# Mark position from the phase of a diffraction order pair

An alignment mark is a grating whose position along $x$ is wanted. Each diffraction order except the zeroth carries that position in its phase. The derivation below shows that the interference of orders $+n$ and $-n$ from a mark of pitch $p$ gives the position $s$ as

$$s=\frac{p\,\varphi}{4\pi n}\quad\text{modulo}\quad\frac{p}{2n},$$

where $\varphi$ is the phase of the interference signal. For a mirror-symmetric mark this relation does not contain the wavelength.

## Premises and conventions

**The mark.** The grating lines run along $y$, and the grating repeats along $x$ with pitch $p$ over an extent treated as infinite. The materials are linear, isotropic and non-magnetic. All of the mark and its film stack lies below the plane $z=0$, with vacuum above. The mark has a mirror plane perpendicular to $x$, and the coordinate of that plane is the mark position $s$.

**The illumination.** A monochromatic plane wave of wavelength $\lambda$ arrives at normal incidence, with its electric field along $y$. Fields have the time factor $e^{-i\omega t}$, and $k=2\pi/\lambda$. The incident wave is $e^{-ikz}$, which does not depend on $x$. The reflected field is determined uniquely by the incident wave and the mark.

**The sensor.** The sensor has an axis at $x=0$. It makes two copies of the reflected field, mirrors one of them about the axis, and adds the copies with equal weight, equal optical path and the same polarization. An aperture then passes one diffraction order to a detector. The detector may also receive a constant background $b$ that does not interfere.

**The integer $n$** is positive and satisfies $n\lambda<p$.

## Step 1: the reflected field as a sum of orders

With the stated materials and polarization, the field $E(x,z)$ along $y$ obeys the scalar equation

$$\frac{\partial^2E}{\partial x^2}+\frac{\partial^2E}{\partial z^2}+k^2\varepsilon(x,z)\,E=0,$$

where $\varepsilon$ is the relative permittivity. Shifting the mark by $p$ changes neither $\varepsilon$ nor the incident wave. By uniqueness, the reflected field $E_r$ therefore has period $p$ in $x$, and it can be written as a Fourier series:

$$E_r(x,z)=\sum_{j} f_j(z)\,e^{2\pi i jx/p}.$$

Above the mark $\varepsilon=1$. Substituting the series into the field equation gives, for each integer $j$,

$$f_j''+\kappa_j^2f_j=0,\qquad \kappa_j=\sqrt{k^2-\left(\frac{2\pi j}{p}\right)^2}.$$

The solution that travels away from the mark is $f_j=A_je^{i\kappa_jz}$. For $j=\pm n$ the condition $n\lambda<p$ makes $\kappa_j$ real, so both orders propagate to the sensor. Their directions make angles $\pm\theta_n$ with the normal, where $\sin\theta_n=n\lambda/p$.

Since $\kappa_j$ contains $j^2$, the two orders have $\kappa_n=\kappa_{-n}$. They gain the same phase on the way from $z=0$ to any height $h$.

## Step 2: what a displacement does to each order

Let $c_j$ be the amplitudes $A_j$ when the mirror plane of the mark is at $x=0$. Now displace the mark to $s$. The incident wave does not depend on $x$, so the displaced problem is the original one with $x$ replaced by $x-s$. By uniqueness the reflected field is displaced in the same way:

$$\sum_j c_j\,e^{2\pi ij(x-s)/p}\,e^{i\kappa_jz}
=\sum_j \left(c_j\,e^{-2\pi ijs/p}\right)e^{2\pi ijx/p}\,e^{i\kappa_jz}.$$

Comparison with Step 1 gives

$$A_{+n}=c_n\,e^{-2\pi ins/p},\qquad A_{-n}=c_{-n}\,e^{+2\pi ins/p}.$$

The two phases move in opposite directions. Their difference changes by $4\pi ns/p$, which is twice the phase change of either order.

## Step 3: what mirror symmetry does to the pair

Place the mirror plane at $x=0$ again. Replacing $x$ by $-x$ leaves the permittivity, the incident wave and the field equation unchanged. By uniqueness, the reflected field satisfies $E_r(-x,z)=E_r(x,z)$. In the Fourier series this replacement exchanges the coefficients of orders $j$ and $-j$, hence

$$c_{-n}=c_n .$$

This equality holds at every wavelength that meets the premises. The value of $c_n$ may change with wavelength, film thickness and groove depth, but both members of the pair change together.

## Step 4: the interference signal

At height $h$ the sensor forms the sum

$$E_r(x,h)+E_r(-x,h).$$

The mirrored copy turns order $-n$ into a wave with the $x$ dependence $e^{2\pi inx/p}$, where it overlaps order $+n$. The coefficient of that wave in the sum is

$$\left(A_{+n}+A_{-n}\right)e^{i\kappa_nh}.$$

The last factor has modulus 1 and drops out of the intensity. With a detection factor $\eta>0$, the signal is

$$I=b+\eta\left|A_{+n}+A_{-n}\right|^2 .$$

Insert the results of Steps 2 and 3:

$$A_{+n}+A_{-n}=c_n\left(e^{-2\pi ins/p}+e^{2\pi ins/p}\right)=2c_n\cos\frac{2\pi ns}{p}.$$

Squaring the modulus and using $2\cos^2a=1+\cos2a$ gives

$$I=b+4\eta|c_n|^2\cos^2\frac{2\pi ns}{p}
=b+C\left[1+\cos\frac{4\pi ns}{p}\right],\qquad C=2\eta|c_n|^2 .$$

The phase of the signal is therefore

$$\varphi=\frac{4\pi ns}{p}.$$

It advances by $2\pi$ when the mark moves by

$$\Lambda=\frac{p}{2n}.$$

Solving for the position gives

$$s=\frac{p\,\varphi}{4\pi n}+m\Lambda,\qquad m\ \text{an integer}.$$

The wavelength enters $C$ through $c_n$ but does not enter $\varphi$. The result requires $c_n\neq0$, because otherwise $C=0$ and the signal has no phase to read.

The repeat length also covers the choice of mirror plane. A periodic, symmetric mark has mirror planes half a pitch apart, and $p/2=n\Lambda$ is a whole number of signal periods. Both planes give the same signal phase.

## Step 5: obtaining the phase from readings

One intensity reading gives at most $\cos\varphi$, which is the same for $\varphi$ and $-\varphi$. Four readings remove this ambiguity along with the unknown $b$ and $C$.

Let the mark start at $s$, and let the stage move it in the $+x$ direction by $0$, $\Lambda/4$, $\Lambda/2$ and $3\Lambda/4$. Each step adds $\pi/2$ to the phase. With $B=b+C$ the readings are

$$\begin{aligned}
I_0&=B+C\cos\varphi, & I_1&=B-C\sin\varphi,\\
I_2&=B-C\cos\varphi, & I_3&=B+C\sin\varphi .
\end{aligned}$$

Subtracting in pairs gives

$$I_0-I_2=2C\cos\varphi,\qquad I_3-I_1=2C\sin\varphi .$$

Since $C>0$, the signs of the two differences fix the quadrant of $\varphi$, and

$$\tan\varphi=\frac{I_3-I_1}{I_0-I_2}$$

fixes its value within that quadrant when $I_0\neq I_2$. If $I_0=I_2$, the sign of $I_3-I_1$ selects $\varphi=\pi/2$ or $-\pi/2$. The phase is taken in the interval $-\pi<\varphi\le\pi$.

The same readings give the modulation and mean:

$$C=\frac12\sqrt{(I_0-I_2)^2+(I_3-I_1)^2},\qquad B=\frac{I_0+I_1+I_2+I_3}{4}.$$

They must also satisfy $I_0+I_2=I_1+I_3$, since both sums equal $2B$. This provides a check on the readings.

## Step 6: choosing the signal period

The fine reading $s_f=p\varphi/(4\pi n)$ leaves the integer $m$ open. A coarse position $s_c$ supplies it. Let $e_c$ and $e_f$ be the errors of the coarse and fine readings, so that

$$s_c=s+e_c,\qquad s_f=s-m\Lambda+e_f .$$

Subtracting and dividing by $\Lambda$ gives

$$\frac{s_c-s_f}{\Lambda}=m+\frac{e_c-e_f}{\Lambda}.$$

Rounding the left side to the nearest integer returns the correct $m$ if

$$|e_c-e_f|<\frac{\Lambda}{2}=\frac{p}{4n}.$$

The final estimate is $s_f+m\Lambda$. Its error is $e_f$, so the coarse error has disappeared from the result.

A phase error $\delta\varphi$ produces the fine error

$$e_f=\frac{p}{4\pi n}\,\delta\varphi .$$

At equal phase error, order pair $n$ therefore has a position error $n$ times smaller than the first-order pair. Its signal period is also $n$ times shorter, so the coarse position must meet a tighter bound.

## Step 7: the role of symmetry

Suppose that the mark lacks the mirror plane, while the other premises hold. Let $s$ now denote the position of a chosen reference point on the mark. Then $c_n$ and $c_{-n}$ may differ. With both nonzero, define

$$\beta=\arg c_n-\arg c_{-n}.$$

Expanding the squared modulus from Step 4 gives

$$I=b+\eta\left[|c_n|^2+|c_{-n}|^2+2|c_n||c_{-n}|\cos(\varphi-\beta)\right].$$

The sensor reads $\varphi-\beta$ in place of $\varphi$. The reported position is displaced by

$$\Delta s=-\frac{p\,\beta}{4\pi n}\quad\text{modulo}\quad\Lambda .$$

Without the mirror plane, none of the preceding steps makes $\beta$ zero or equal at two wavelengths. The symmetry of the mark is thus the premise that removes wavelength from the position formula.

## Step 8: a mark model that shows the wavelength dependence

A thin two-level mark makes the separation between signal strength and signal phase explicit. In this model the reflected field at $z=0$ is 1 on the lands and $e^{i\delta}$ in grooves of width $w$. A groove of depth $d$ adds a return path $2d$, hence $\delta=4\pi d/\lambda$.

Write the field as 1 plus a contribution $e^{i\delta}-1$ inside each groove. The constant 1 has no Fourier component at $n\neq0$. For a groove centred at $x=0$,

$$c_n=\frac{e^{i\delta}-1}{p}\int_{-w/2}^{w/2}e^{-2\pi inx/p}\,dx
=(e^{i\delta}-1)\frac{\sin(\pi nw/p)}{\pi n}.$$

Changing $n$ to $-n$ leaves this expression unchanged, as Step 3 requires. Since $|e^{i\delta}-1|^2=4\sin^2(\delta/2)$, the order strength is

$$|c_n|^2=\frac{4}{\pi^2n^2}\sin^2\!\left(\frac{2\pi d}{\lambda}\right)\sin^2\!\left(\frac{\pi nw}{p}\right).$$

For $w=p/2$ and odd $n$, the last factor is 1. The wavelength then changes the strength through the groove depth, while $\varphi=4\pi ns/p$ stays the same. If $2d/\lambda$ is an integer, the strength is zero and the condition $c_n\neq0$ fails.

## Numerical illustration: a 16 µm mark in seventh order

Take a symmetric mark of pitch 16 µm and read the pair $n=\pm7$. The signal period is

$$\Lambda=\frac{p}{14},$$

or 1.143 µm. The stage step of one quarter period is 285.7 nm.

The mark follows the thin model of Step 8, with $w=p/2$ and an assumed groove depth of 120 nm. It is read at 532 nm. The table lists the four given readings at that wavelength, followed by the readings that the model predicts at 850 nm for the same incident power, detection factor and background.

| Stage displacement | Reading at first wavelength (V) | Predicted reading at second wavelength (V) |
|---|---:|---:|
| $0$ | 1.48 | 0.988 |
| $\Lambda/4$ | 0.36 | 0.298 |
| $\Lambda/2$ | 0.52 | 0.397 |
| $3\Lambda/4$ | 1.64 | 1.09 |

**Propagation.** The sine of the diffraction angle, $7\lambda/p$, is 0.233 at the first wavelength and 0.372 at the second. Both are below 1, so the order pair propagates in both cases.

**Phase.** At the first wavelength the differences are $I_0-I_2=$ 0.960 V and $I_3-I_1=$ 1.28 V. Both are positive, so the phase lies in the first quadrant. Its value is 0.9273 rad.

**Fine position.** The formula $s_f=p\varphi/(28\pi)$ gives 0.1687 µm.

**Signal period.** The given coarse position is 2.6 µm, with an error of at most 0.3 µm. For the fine reading, an assumed phase error of at most 0.005 rad corresponds to 0.909 nm. The sum of the two error bounds is below $\Lambda/2$, which is 0.571 µm. The rounding condition is met. The ratio $(s_c-s_f)/\Lambda$ is 2.13, and the nearest integer is $m=$ 2.

**Wavelength change.** The model order strength $|c_7|^2$ is 0.00808 at the first wavelength and 0.00497 at the second. The signal modulation $C$ falls from 0.800 V to 0.492 V. The predicted readings at the second wavelength nevertheless give a phase of 0.9273 rad, equal to the first phase.

Does the change of wavelength shift the signal along the stage axis, or does it only change its strength? The plot shows the model signal of the pair $n=\pm7$ against stage displacement at 532 nm and 850 nm, with the pitch of 16 µm, $w=p/2$, the groove depth of 120 nm, the incident power, the detection factor and the background held fixed; the points are the four given readings. The modulation is smaller at the second wavelength, but both curves peak at the same displacements, the first of them at 0.974 µm.

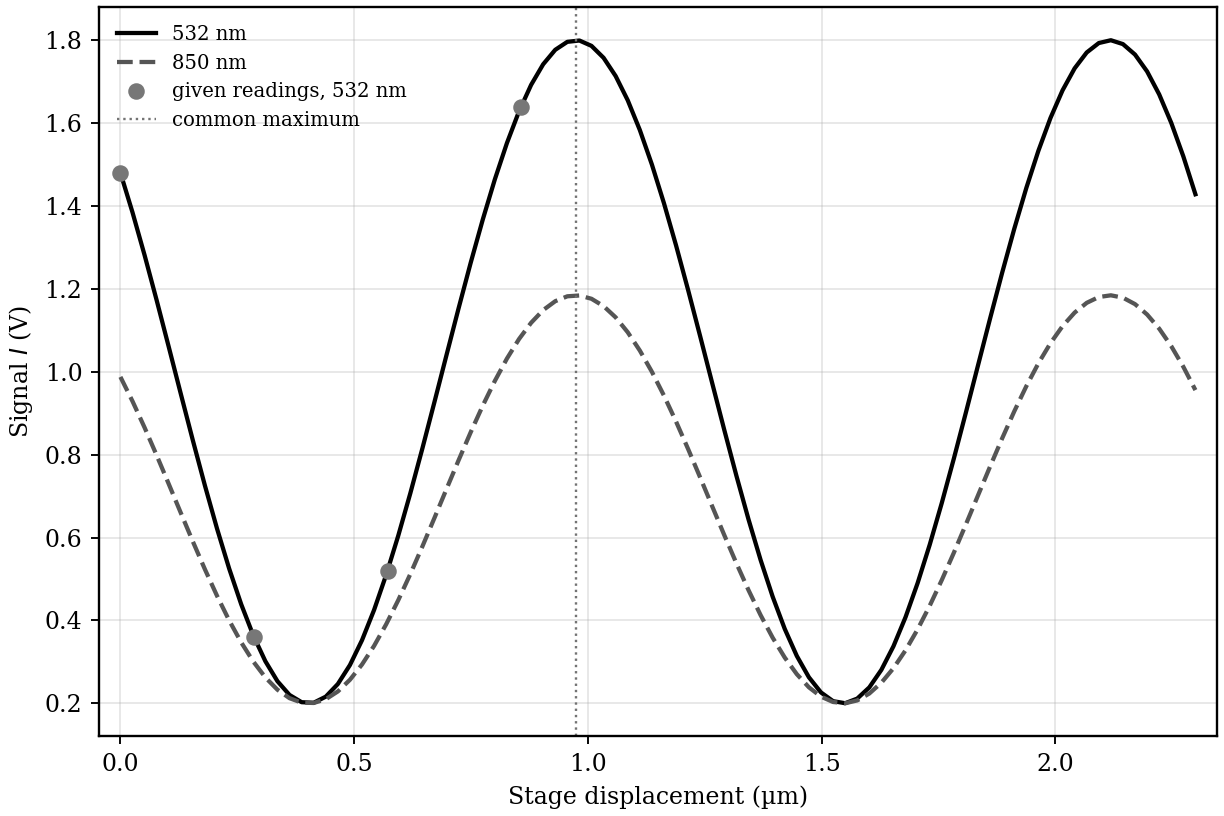

**Position.** Adding $m$ periods to the fine reading gives

$$s=s_f+m\Lambda,$$

which places the mark at 2.454 µm from the sensor axis, with an error bound of 0.909 nm from the assumed phase error.